# How fast Maxwell's conductivity formula goes wrong

Two panels side by side describe heat conduction through a solid with equal, insulating spherical pores on a simple cubic lattice. The porosity $p$ is the volume fraction of the pores. The conductivity $k_{\rm eff}$ of the porous solid is divided by that of the dense solid, $k_m$.

**Panel (a), left.** Both axes are linear. Porosity runs from 0 to 0.44, and three curves fall from a shared start at 1.

- The salmon line, "isolated pores", is straight and ends lowest, at 0.34. It ignores any influence of one pore on another.
- The blue curve is Maxwell's formula, $2(1-p)/(2+p)$. It bends gently upwards away from the salmon line and ends near 0.46.
- The dashed yellow curve, "octupole formula", covers the blue one over most of the panel and emerges just below it towards the right.

Five black points, from a numerical solution of the heat flow in one lattice cell, follow the yellow curve.

**Panel (b), right.** Here Maxwell's formula is the reference, and the height shows how far each result lies below it. Both axes are logarithmic; the vertical one spans more than five decades. The salmon line runs along the top with a gentle slope. Far below it on the left, the black points climb steeply, from about $1.6\times10^{-6}$ at $p=0.05$ to about $10^{-2}$ at $p=0.4$. The dashed yellow curve passes through them. A dotted grey straight line starts almost on top of it and ends slightly above.

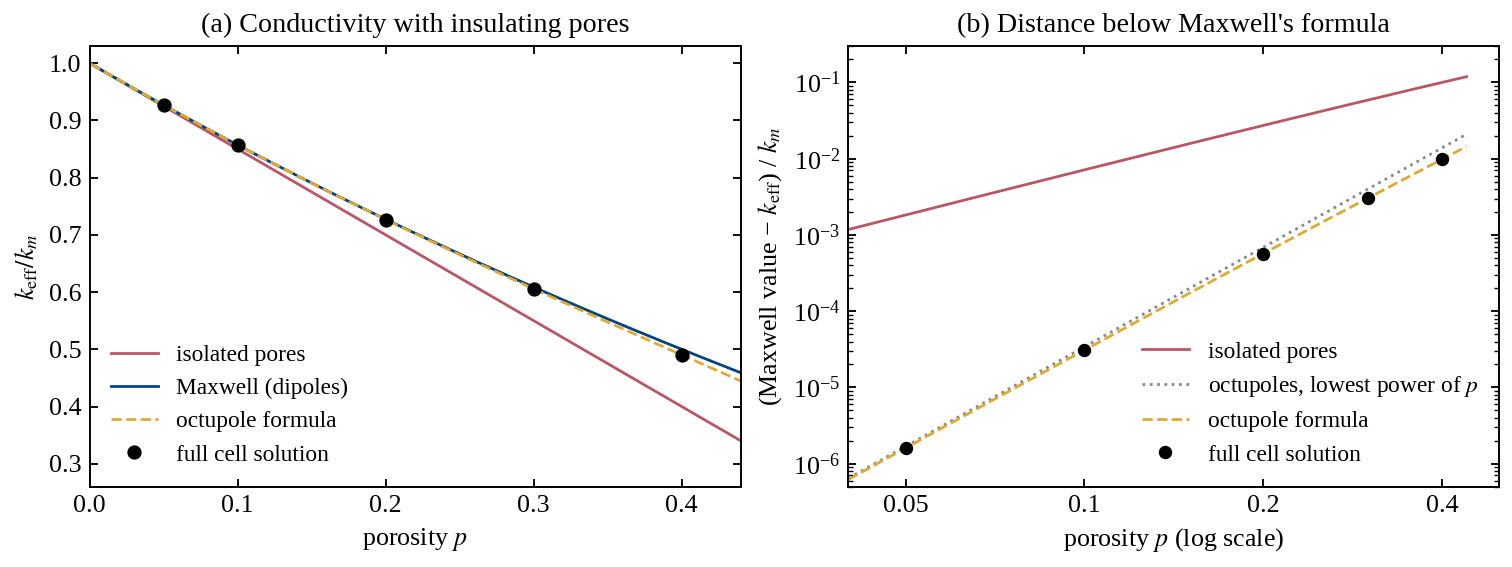

## What the slopes mean

On log–log axes, a power law is a straight line whose slope is the exponent. Porosity doubles three times between the first and last black points, while their height grows about 6000-fold. The average exponent is therefore

$$\frac{\ln 6000}{\ln 8}\approx4.2.$$

Theory gives $13/3\approx4.33$ for small $p$, the slope of the dotted line. Three doublings would then give a factor of $2^{13}=8192$. The shortfall is the gap that opens below the dotted line on the right, where higher powers of $p$ matter.

The exponent comes from a chain of influences. In a temperature gradient, each pore produces a dipole field. Maxwell's formula contains these dipoles and their effect on one another. The dipole fields also vary across neighbouring pores, which respond with finer patterns. Symmetry forbids the quadrupole, so the first new pattern is the octupole. Its field acts back on the dipoles.

For pore radius $R$ and lattice spacing $a$, this detour has relative strength $(R/a)^{10}$, or $p^{10/3}$. The dipoles' own effect on conductivity is proportional to $p$, which supplies the remaining power:

$$p\times p^{10/3}=p^{13/3}.$$

For a rule of thumb, each halving of porosity shrinks Maxwell's error about twentyfold. Compare the black points at 0.2 and 0.1 to test it.

## A new case: spheres that conduct perfectly

Keep the lattice, but replace the pores with spheres of extremely high conductivity. The distances and symmetry are unchanged, so the exponent is still $13/3$. Only the strength of each response changes:

- The dipole response becomes 2 times as strong and reverses sign. It enters twice, giving a factor of $2^2=4$.
- The octupole response becomes $4/3$ times as strong and also reverses sign. It enters once.

The leading correction is therefore $4\times4/3=16/3$ times as large, with the opposite sign: the true conductivity now lies *above* Maxwell's value for such spheres. On panel (b), the size of this correction would be a line parallel to the dotted one, about 0.7 of a decade higher.

To use it at a sphere fraction of 0.1, read the dotted line there and multiply by $16/3$. You should get just under $2\times10^{-4}$, in units of $k_m$. Higher powers of $p$ raise this by roughly a quarter. For a fraction of 0.05, no new reading is needed: divide the leading estimate by 20, which gives about $10^{-5}$.